Tunnel splitting in a quartic double well: a wrong attempt and its repair

A particle of mass m moves in V(x) = V₀(1 − x²/a²)², whose well frequency ω obeys mω² = 8V₀/a². We seek the splitting ΔE of the lowest doublet, to leading order for V₀ ≫ ħω. As a model of NH₃ inversion, assume V₀ = 2000 cm⁻¹ and ħω = 1000 cm⁻¹, with energies divided by hc. All numbers below belong to this model.

The attempt (wrong)

For a tunnelling path of imaginary-time action S, the instanton formula for this well is

ΔE = 2ħω √(6S/(πħ)) exp(−S/ħ).  (1)

One crossing, the kink, has action

S₀ = ∫ √(2·m·V(x)) dx (from −a to a) = 16V₀/(3ω),

so S₀/ħ = 10.7. The attempt takes the bounce, which crosses and returns:

S = 2S₀  (wrong).  (2)

This gives the wrong answer ΔE = 6.94 × 10⁻⁶ cm⁻¹.

Predict: what test separates a bad exponent from a bad constant prefactor?

The symptom

Change the barrier. Diagonalising the Hamiltonian in 60 oscillator states gives ΔE = 0.190 cm⁻¹. Raising V₀ by half at fixed ω lowers ln ΔE by 5.09, whereas the attempt predicts 10.5, about twice as much. A constant prefactor cancels from this comparison.

Predict: which line doubles the slope?

The faulty line

It is line (2). The two well states are coupled by the matrix element −ΔE/2. One crossing uses this coupling once, and a round trip uses it twice. The bounce weight exp(−2S₀/ħ) therefore belongs to ΔE².

The mended derivation

Set E = ħω/2 and κ = √(2·m·(V − E))/ħ, with inner turning points ±b. Let K = ∫ κ dx from −b to b. Under the barrier, the normalised right-well state has the WKB form

ψ(x) = C κ^(−1/2) exp(−∫ₓᵇ κ dx′).

Herring's formula for weakly coupled symmetric wells gives

ΔE = (2ħ²/m) ψ(0)ψ′(0) = (2ħ²/m) C² exp(−K).

Predict: what fixes C?

Matching to the oscillator ground state does. Put ℓ = √(ħ/(mω)) and z = (a − x)/ℓ. In the harmonic region κ = √(z² − 1)/ℓ, and for z ≫ 1 the integral in ψ approaches z²/2 − ½ ln(2z) − ¼. Hence

ψ ≈ C √(2ℓ) e^(1/4) exp(−z²/2).

Equating this to (πℓ²)^(−1/4) exp(−z²/2) gives C² = 1/(2ℓ²√(πe)), so

ΔE = g₀ (ħω/π) exp(−K),  g₀ = √(π/e) = 1.075.  (3)

Predict: does K contain S₀ once or twice?

With y = x/a and ε = E/V₀, we have K = (4V₀/(ħω)) J(ε), where J = ∫ √((1 − y²)² − ε) dy between the inner turning points. Here J(0) = 4/3, and dJ/dε is a complete elliptic integral with the small-ε form −¼ ln(64/ε). Integrating,

J ≈ 4/3 − (ε/4)[1 + ln(64/ε)].

Since 64/ε = 24S₀/ħ,

K ≈ S₀/ħ − ½[1 + ln(24S₀/ħ)].

The action enters once. Substitution in (3) cancels √e and leaves

ΔE = 2ħω √(6S₀/(πħ)) exp(−S₀/ħ).  (4)

To leading order, corrected WKB equals the instanton formula (1) with the kink action.

The size of the error

Predict: by what factor does line (2) miss?

The wrong result divided by (4) is √2 exp(−S₀/ħ) = 3.30 × 10⁻⁵. Equation (4) gives 0.210 cm⁻¹, which is 11% above the diagonalisation. The bounce answer is smaller than (4) by a factor of 3.03 × 10⁴.

The barrier height V₀ is varied in the plot at fixed ħω = 1000 cm⁻¹, with ΔE on a logarithmic axis. Equation (4) passes close to the diagonalisation results at V₀ = 2000 and 3000 cm⁻¹, whereas the bounce answer lies far below them and falls about twice as steeply. A constant prefactor would only shift the bounce curve up or down and could not repair its slope.

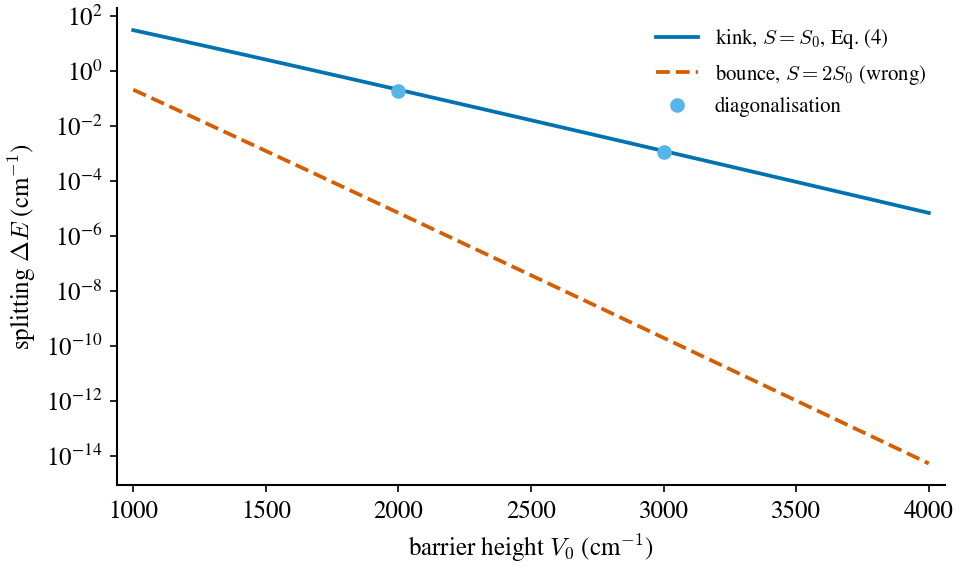

